Dear Marta,

A perturbation series for a molecule with a difficult electronic structure can produce a spike in its potential energy curve where a denominator passes through zero. The seven problems below derive the imaginary level shift, which removes the spike, and then put it to work on Cr₂ with a shift of 0.2 hartree. Each solution follows its problem.

Conventions. Wavefunctions and matrix elements are real unless an imaginary shift is written out. The Hamiltonian is H = H₀ + W. The reference Ψ₀ is normalised, may combine many electron configurations, and satisfies H₀Ψ₀ = E₀Ψ₀. The states Φₖ that correct it, called perturbers, are orthonormal to each other and orthogonal to Ψ₀. The shift ε is positive. Energies without a stated unit are in hartree.

PROBLEM 1. What the second-order energy does with a wrong amplitude

Let the perturbers be eigenstates of H₀ with energies Eₖ. Write Dₖ = Eₖ − E₀ for the denominator, Vₖ = ⟨Φₖ|W|Ψ₀⟩ for the coupling, and Ψ₁ = Σₖ tₖΦₖ for the first-order correction. The Hylleraas functional is

J = ⟨Ψ₁|H₀ − E₀|Ψ₁⟩ + 2⟨Ψ₁|W|Ψ₀⟩.

Find its stationary value, and find the energy error caused by an error in an amplitude tₖ.

Solution. Since the perturbers are orthonormal eigenstates of H₀, the functional separates:

J = Σₖ (Dₖtₖ² + 2Vₖtₖ).

Take one term and drop the index. For D ≠ 0, completing the square gives

D t² + 2Vt = D (t + V/D)² − V²/D.

The stationary amplitude is therefore t₀ = −V/D, and the stationary value is −V²/D. This agrees with ordinary perturbation theory. The first-order equation (H₀ − E₀)Ψ₁ = −(W − E₁)Ψ₀, projected on Φ, reads D t = −V, and the second-order energy ⟨Ψ₀|W|Ψ₁⟩ contributes V t₀ = −V²/D.

For any other amplitude,

J(t) = −V²/D + D (t − t₀)².   (1)

An amplitude error enters the energy through its square. If D = 0 and V ≠ 0, the term is 2Vt, a straight line without a stationary point. As D approaches zero, t₀ and −V²/D both diverge. A perturber with such a small D is called an intruder state.

PROBLEM 2. An amplitude that cannot diverge

Replace D by D + iε in the stationary amplitude and keep the real part. Find the resulting t, its largest possible size, and its value at D = 0.

Solution. Multiply numerator and denominator by D − iε:

−V/(D + iε) = −V (D − iε)/(D² + ε²).

The real part is

t = −V D/(D² + ε²).   (2)

Reversing the sign of ε leaves it unchanged. To bound it, start from (|D| − ε)² ≥ 0, which rearranges to D² + ε² ≥ 2ε|D|. Hence

|t| ≤ |V|/(2ε),

with equality at |D| = ε when V ≠ 0. At D = 0 the complex amplitude is iV/ε. It is purely imaginary, so its real part vanishes. An intruder exactly at the crossing is thus removed from Ψ₁.

For D ≠ 0, equation (2) can also be written t = −V/(D + ε²/D). The procedure amounts to adding the real quantity ε²/D to the denominator. This addition is large where D is small compared with ε and small where D is large compared with ε.

PROBLEM 3. The energy that belongs to this amplitude

Insert (2) into the Hylleraas functional. Show that the result has no pole at any real D, and find the order of its error for |D| > ε.

Solution. The amplitude error is

t − t₀ = −V D/(D² + ε²) + V/D = V ε²/[D (D² + ε²)].

Equation (1) then gives

J = −V²/D + V²ε⁴/[D (D² + ε²)²]
  = −(V²/D) [1 − ε⁴/(D² + ε²)²].   (3)

The factor 1/D in front looks dangerous, but the bracket cancels it. Because (D² + ε²)² − ε⁴ = D²(D² + 2ε²),

J = −V² D (D² + 2ε²)/(D² + ε²)².   (4)

The denominator is at least ε⁴ for real D, so J is finite everywhere on the real axis. In the complex D plane the poles sit at D = ±iε. At D = 0 formula (4) gives J = 0, in agreement with the functional evaluated at t = 0. Close to the crossing, J ≈ −2V²D/ε²: the divergence has become a straight line through zero.

For the error, compare (3) with −V²/D. The missing fraction is

ε⁴/(D² + ε²)² = (ε/D)⁴ − 2(ε/D)⁶ + … for |D| > ε.

The relative error is of fourth order in ε/D.

The functional is essential here. Evaluating the energy as V t with the shifted amplitude gives −V²D/(D² + ε²), whose missing fraction is ε²/(D² + ε²), of second order. The Hylleraas energy misses the square of that fraction.

PROBLEM 4. How much energy and force can one intruder contribute?

Find the largest |J| that a perturber with coupling V can give for any real D. Then bound its contribution to the slope of a potential curve, assuming that D depends on the bond length R while V and ε do not.

Solution. Set u = D/ε. Equation (4) becomes

J = −(V²/ε) f(u), with f(u) = u(u² + 2)/(u² + 1)².

The function f is odd, so u ≥ 0 suffices. Differentiation gives

f′(u) = [(3u² + 2)(u² + 1) − 4u²(u² + 2)]/(u² + 1)³
      = (2 − 3u² − u⁴)/(u² + 1)³.

The numerator vanishes for one positive u², namely u² = (√17 − 3)/2. Since f is zero at u = 0, positive for u > 0, and tends to zero at large u, this point is the maximum. There u = 0.749 and f = 0.787. Therefore

|J| ≤ 0.787 V²/ε.   (5)

For the slope, the chain rule gives dJ/dR = −(V²/ε²) f′(u) dD/dR. The size of f′ follows from

|2 − 3u² − u⁴| ≤ 2 + 3u² + u⁴ = (u² + 1)(u² + 2) ≤ 2(u² + 1)² ≤ 2(u² + 1)³,

so |f′| ≤ 2, and the value 2 is reached at u = 0. Hence

|dJ/dR| ≤ (2V²/ε²) |dD/dR|.   (6)

As a function of D, J is steepest at the crossing itself. Both the energy and the force from the intruder are bounded, and a larger ε lowers both bounds.

PROBLEM 5. Why not use a real shift?

Repeat the calculation with t = −V/(D + ε). Locate any pole. For D > 0, determine when the imaginary shift disturbs the energy less than a real shift of the same size.

Solution. The amplitude error is now

t − t₀ = V/D − V/(D + ε) = Vε/[D (D + ε)],

and equation (1) gives

J_real = −(V²/D) [1 − ε²/(D + ε)²] = −V² (D + 2ε)/(D + ε)².   (7)

The pole at D = 0 has gone, but a new one stands at D = −ε. It is a double pole, and the energy falls towards −∞ on both sides of it. A real shift moves the intruder problem to another geometry if D reaches −ε there.

For D > 0 the missing fraction in (7) is the square of ε/(D + ε). In (3) it is the square of ε²/(D² + ε²). The imaginary shift has the smaller error when

ε²/(D² + ε²) < ε/(D + ε).

Multiplying out the positive denominators and dividing by ε turns this into ε(D + ε) < D² + ε², which is εD < D², or D > ε. For denominators above the shift, the imaginary version is the gentler one. At D = ε the two errors are equal, and for 0 < D < ε the real shift has the smaller error.

Far from the crossing the difference is one of order: the real shift leaves a relative error that begins with (ε/D)², the imaginary shift one that begins with (ε/D)⁴.

The missing fraction of −V²/D is plotted against D/ε for D > 0, with both axes logarithmic and with imaginary and real shifts of the same size ε; in these variables the curves do not depend on V. They cross at D = ε: to the left the real shift has the smaller error, and to the right the error of the imaginary shift is smaller and falls more steeply.

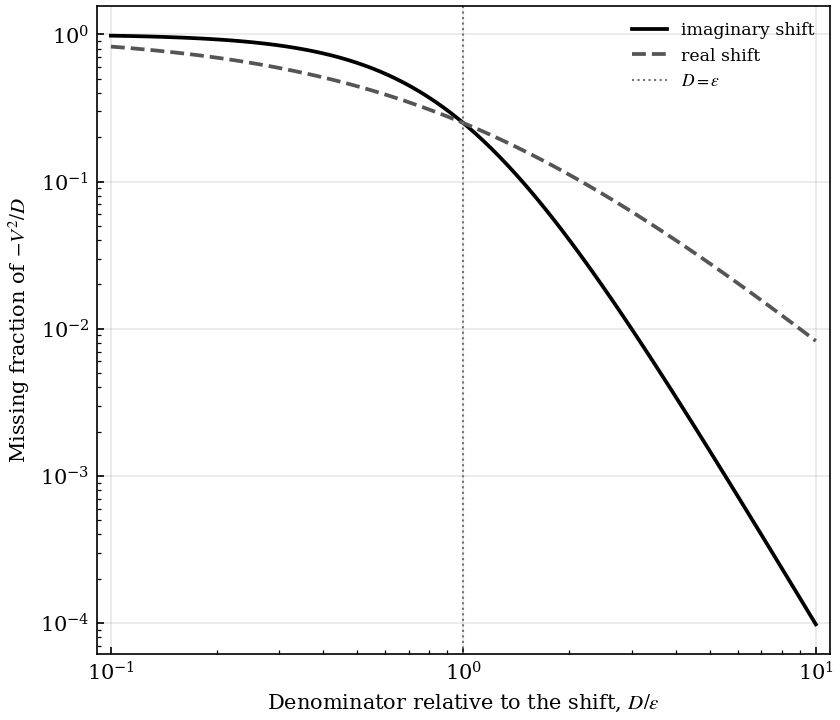

PROBLEM 6. Perturbers that are coupled to each other

Suppose the orthonormal perturbers are not eigenstates of H₀. Collect the elements ⟨Φₖ|H₀ − E₀|Φₗ⟩ in the real symmetric matrix A and the couplings in the column V. Find the real amplitudes and the energy. Then apply the result to two perturbers for which all four elements of A equal b > 0.

Solution. The shifted equations are (A + iε1)t_c = −V, where 1 is the unit matrix. Multiply from the left by A − iε1. The cross terms cancel, leaving

(A² + ε²1) t_c = −(A − iε1) V.

The eigenvalues of A² + ε²1 are at least ε², so this real matrix can be inverted. Taking the real part gives

t = −(A² + ε²1)⁻¹ A V.   (8)

The functional in this basis is J = tᵀA t + 2Vᵀt. Let aⱼ be the eigenvalues of A and vⱼ the components of V along its orthonormal eigenvectors. In that basis the problem separates into copies of Problem 3:

J = −Σⱼ vⱼ² aⱼ(aⱼ² + 2ε²)/(aⱼ² + ε²)².   (9)

Each component of t in the eigenvector basis obeys the bound of Problem 2. Summing the squares gives |t| ≤ |V|/(2ε) for the lengths of the two columns.

Now the example. Both diagonal elements equal b, so neither of them vanishes. Without a shift, the equations are b(t₁ + t₂) = −V₁ and b(t₁ + t₂) = −V₂, which contradict each other if V₁ ≠ V₂. The reason is that A has the eigenvalues 0 and 2b: the intruder is the combination (Φ₁ − Φ₂)/√2.

With the shift, AV = b(V₁ + V₂)(1, 1)ᵀ, and (1, 1)ᵀ is an eigenvector of A² with eigenvalue 4b². Equation (8) therefore gives

t₁ = t₂ = −b(V₁ + V₂)/(4b² + ε²).

Inserted into J, this yields

J = −2b(V₁ + V₂)²(2b² + ε²)/(4b² + ε²)².

The hidden intruder drops out, and by (3) the contribution of the other combination, with eigenvalue 2b, is reduced by the fraction ε⁴/(4b² + ε²)². What matters is the set of eigenvalues of A, not its diagonal.

PROBLEM 7. Cr₂ with a shift of 0.2 hartree

Take Cr₂ as the two-atom fragment of a chromium contact metal, with the nuclei held at a distance R. The following is a model of its perturber spectrum, and the resulting energies are the model's.

One intruder has the denominator D(R) = s(R − R_c), with an assumed slope s = 0.5 hartree/Å, an assumed crossing at R_c = 1.8 Å and an assumed coupling of 0.02 hartree. Three regular perturbers have assumed denominators of 1.0, 2.0 and 4.0 hartree and assumed couplings of 0.20, 0.30 and 0.40 hartree, in the same order. All four are uncoupled eigenstates of H₀, and all quantities except the intruder's D are independent of R.

(a) Compare the intruder's energy with and without the imaginary shift at four distances.
(b) Find the bounds on its amplitude, energy and slope.
(c) Find what the shift costs in the regular part, and compare a real shift of equal size.
(d) Find what changes if the shift is halved.

Solution to (a). The unshifted contribution is −V²/D. The shifted one follows from (4).

R = 1.60 Å, D = -0.100 hartree:
unshifted 109 meV, shifted 39.2 meV.

R = 1.78 Å, D = -0.010 hartree:
unshifted 1090 meV, shifted 5.42 meV.

R = 1.82 Å, D = 0.010 hartree:
unshifted −1090 meV, shifted −5.42 meV.

R = 2.20 Å, D = 0.200 hartree:
unshifted −54.4 meV, shifted −40.8 meV.

Between the second and third distances the unshifted energy changes by −2180 meV, with a pole in between. The shifted energy changes by −10.8 meV and passes smoothly through zero. At the third distance the unshifted amplitude has the size 2, against a reference coefficient of 1. The shifted amplitude has the size 0.00499.

At the fourth distance D equals ε. The missing fraction in (3) is then 1/4, so three quarters of the unshifted contribution remain. Near the crossing the shift thus replaces the intruder's contribution by a bounded one; it does not reproduce −V²/D there.

Solution to (b). Problem 2 limits the amplitude to V/(2ε) = 0.0500. Equation (5) limits the energy to 42.8 meV in size. On the long side of the crossing this limit is reached at R = 2.10 Å. Equation (6) limits the slope to 272 meV/Å, reached at R_c.

Solution to (c). Without a shift, the three regular perturbers contribute −0.125 hartree. By (3), the imaginary shift raises this by

Σ (V²/D) ε⁴/(D² + ε²)² = 1.74 meV.

By (7), a real shift of 0.2 hartree raises it by

Σ (V²/D) ε²/(D + ε)² = 42.8 meV.

The imaginary shift costs less, as Problem 5 requires, because each regular denominator exceeds ε. The real shift would also place a double pole where D = −ε, at R = 1.40 Å.

The choice of energy formula matters as well. Using V t in place of the Hylleraas functional, with the same imaginary shift, would raise the regular energy by 56.7 meV.

At R = 1.82 Å the complete second-order energy of the model, intruder included, is −0.1251 hartree with the imaginary shift.

Solution to (d). With a shift of 0.100 hartree, the cost in the regular part falls to 0.115 meV, a reduction by a factor of 15.1. Each term of the sum shrinks by

2⁴ [(D² + ε²/4)/(D² + ε²)]²,

which lies below 2⁴ and approaches it for D much larger than ε. In exchange, (5) doubles the bound on the intruder's energy to 85.7 meV, and (6) makes the bound on its slope four times as large. The choice of ε therefore balances a fourth-order error in the regular perturbers against the energy and force that an intruder can still contribute.

Yours,
Henrik